Student: Here is the problem as I have it. A model silicon memory cell stores one bit as an electron in the left dot (0) or the right dot (1). The dots are identical, both values are equally likely, and the cell sits at T = 4.2 K. A reset to 0 leaves a 1 with probability ε = 10⁻⁶. What happens to the least average work if I change one condition at a time?
(1) Warm the cell to 42 K with ε held.
(2) Raise ε to 10⁻³, or lower it to zero.
(3) Store biased data, with a 1 present with probability q = 0.1.
(4) Warm the cell to 42 K or 420 K with the reset tilt held instead of ε.

Lecturer: First we need the law. Let W be the mean work done on the cell, k Boltzmann's constant, and

H(p) = −p ln p − (1−p) ln(1−p), with 0 ln 0 = 0.

Each dot is in local equilibrium with one bath at T, and both have the same free energy f. If a 1 has probability p, the cell's free energy is F = f − kT H(p). The controls end where they began, and the reset uses no record of the individual bit. The second law then gives W ≥ ΔF, so

W ≥ kT [H(q) − H(ε)].

For q = 1/2 this becomes

W ≥ kT [ln 2 + ε ln ε + (1−ε) ln(1−ε)].

Student: That is an inequality. Why should a change in the floor tell me anything about the work?

Lecturer: Because a slow cycle reaches the floor. Treat the cell as two states, with a barrier that sets the switching rate and shifts neither level. Start with q = 1/2.

Step 1. Open the barrier at zero tilt. The populations are already balanced, so nothing changes.
Step 2. Raise the right dot slowly by an energy D. With x = D/kT, the mean work is kT ∫₀ˣ du/(1+exp u) = kT [ln 2 − ln(1+exp(−x))].
Step 3. Close the barrier. This freezes in ε = 1/(1+exp x).
Step 4. Remove the tilt. The mean work is −εD.

Since x = ln((1−ε)/ε) and ln(1−ε) = −ln(1+exp(−x)), the sum is kT [ln 2 − H(ε)]. That is the floor, reached in the limit of a slow sweep. Call it Wmin. At the starting point it is 0.251 meV.

Student: Change (1), then. The bit is the same and the error is the same. Why should the work move at all?

Lecturer: The entropy removed from the cell is the same, but the bath charges T for each unit of it. With ε fixed the bracket is constant, so Wmin rises in proportion to T. Now calculate: at 42 K it is 2.51 meV.

Student: For change (2) I would expect a large saving. I am accepting far more errors.

Lecturer: Get the sign first. The derivative is dWmin/dε = −kT ln((1−ε)/ε), which is negative below ε = 1/2. More errors do mean less work. For the size, use −ln(1−ε) ≤ ε/(1−ε), which gives

H(ε) ≤ ε [1 + ln(1/ε)].

At ε = 10⁻³ the right side is 0.00791, to be set against ln 2 = 0.693. So the saving must be small. The calculation gives a drop of 0.00286 meV, or 1.14 percent.

Student: But that slope diverges as ε goes to zero. Shouldn't a perfect reset cost infinite work?

Lecturer: Add up the slope before you decide. The integral of ln((1−u)/u) from 0 to ε is H(ε), which is finite and vanishes with ε. Going from ε = 10⁻⁶ to zero therefore raises Wmin by kT H(ε) = 5.36 × 10⁻⁶ meV, a rise of 0.0021 percent. The floor ends at kT ln 2. At the other end, ε = 1/2 leaves the bit as random as it was, and the floor is zero.

Student: With this cycle, though, a smaller ε needs a larger tilt.

Lecturer: Yes, and D = kT ln((1−ε)/ε) grows without bound as ε goes to zero. The net work stays finite because a raised dot that is almost empty costs almost no further mean work. The height of the tilt and the work done are different quantities.

Student: Change (3). I don't know which bit is stored, so how can a bias help me?

Lecturer: You know its probability. A biased bit has less entropy to remove, so H(q) replaces ln 2 and the floor falls. The calculation gives 0.118 meV, a drop of 53.1 percent.

Student: And my old cycle collects that saving by itself?

Lecturer: No. If you open the barrier at zero tilt, the populations relax to one half each and no work is recovered. From there you pay the old price. To collect the saving, first apply the tilt kT ln((1−q)/q) behind the closed barrier. Then open it: the populations already match equilibrium. Continue slowly to the final tilt, close the barrier and remove the tilt. The total is kT [H(q) − H(ε)].

Student: Now (4). Warming raised the work in (1), so it must raise it here too.

Lecturer: What does warming do to the error when D is fixed?

Student: x = D/kT falls, so ε rises. And a larger ε lowers the work. The two effects compete.

Lecturer: So look at the limits. When kT is far below D, ε is near zero and Wmin approaches kT ln 2, which rises with T. When kT is far above D, x is small and ln 2 − H(ε) approaches x²/8. Then Wmin approaches D²/(8kT), which falls with T. The sign of the response must reverse somewhere between.

Student: Could it reverse several times?

Lecturer: Differentiate at fixed D:

dWmin/dT = k B(x), with B(x) = ln 2 − H(ε) − x² ε(1−ε).

Also, dB/dx = x ε(1−ε) [x tanh(x/2) − 1]. As x grows from zero, B starts at zero, first decreases, then increases towards ln 2. It crosses zero once at positive x, so Wmin has one maximum in temperature.

Student: And the numbers?

Lecturer: The original error fixes D = 5.00 meV. Holding that tilt gives:

T = 4.2 K: ε = 10⁻⁶, Wmin = 0.251 meV
T = 22.6 K: ε = 0.0713, Wmin = 0.850 meV (the maximum)
T = 42 K: ε = 0.201, Wmin = 0.694 meV
T = 420 K: ε = 0.466, Wmin = 0.0861 meV

Student: So at 420 K the reset costs less than it did at 4.2 K. Is the hot cell the more efficient one?

Lecturer: It costs less because it does less. Its final error is 0.466, close to the one half you started with. Had you held ε at 10⁻⁶, the floor at 420 K would be 25.1 meV. Before you predict the effect of temperature, state what is held fixed: with the error fixed the work rises in proportion to T, and with the tilt fixed it rises to a maximum and then falls.

Change (4) is plotted here beside change (1): Wmin against temperature for q = 1/2, on logarithmic axes, with the tilt held at D = 5.00 meV in one curve and the error held at ε = 10⁻⁶ in the other. Both curves start from the same point at 4.2 K, but the fixed-tilt curve turns over at 22.6 K while the fixed-error curve keeps rising.

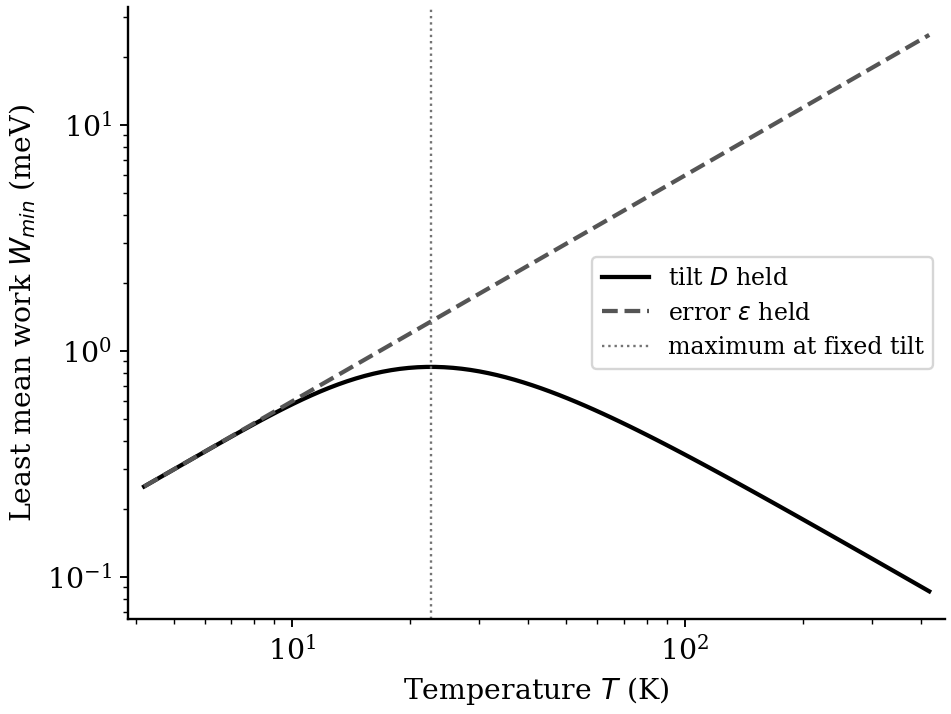

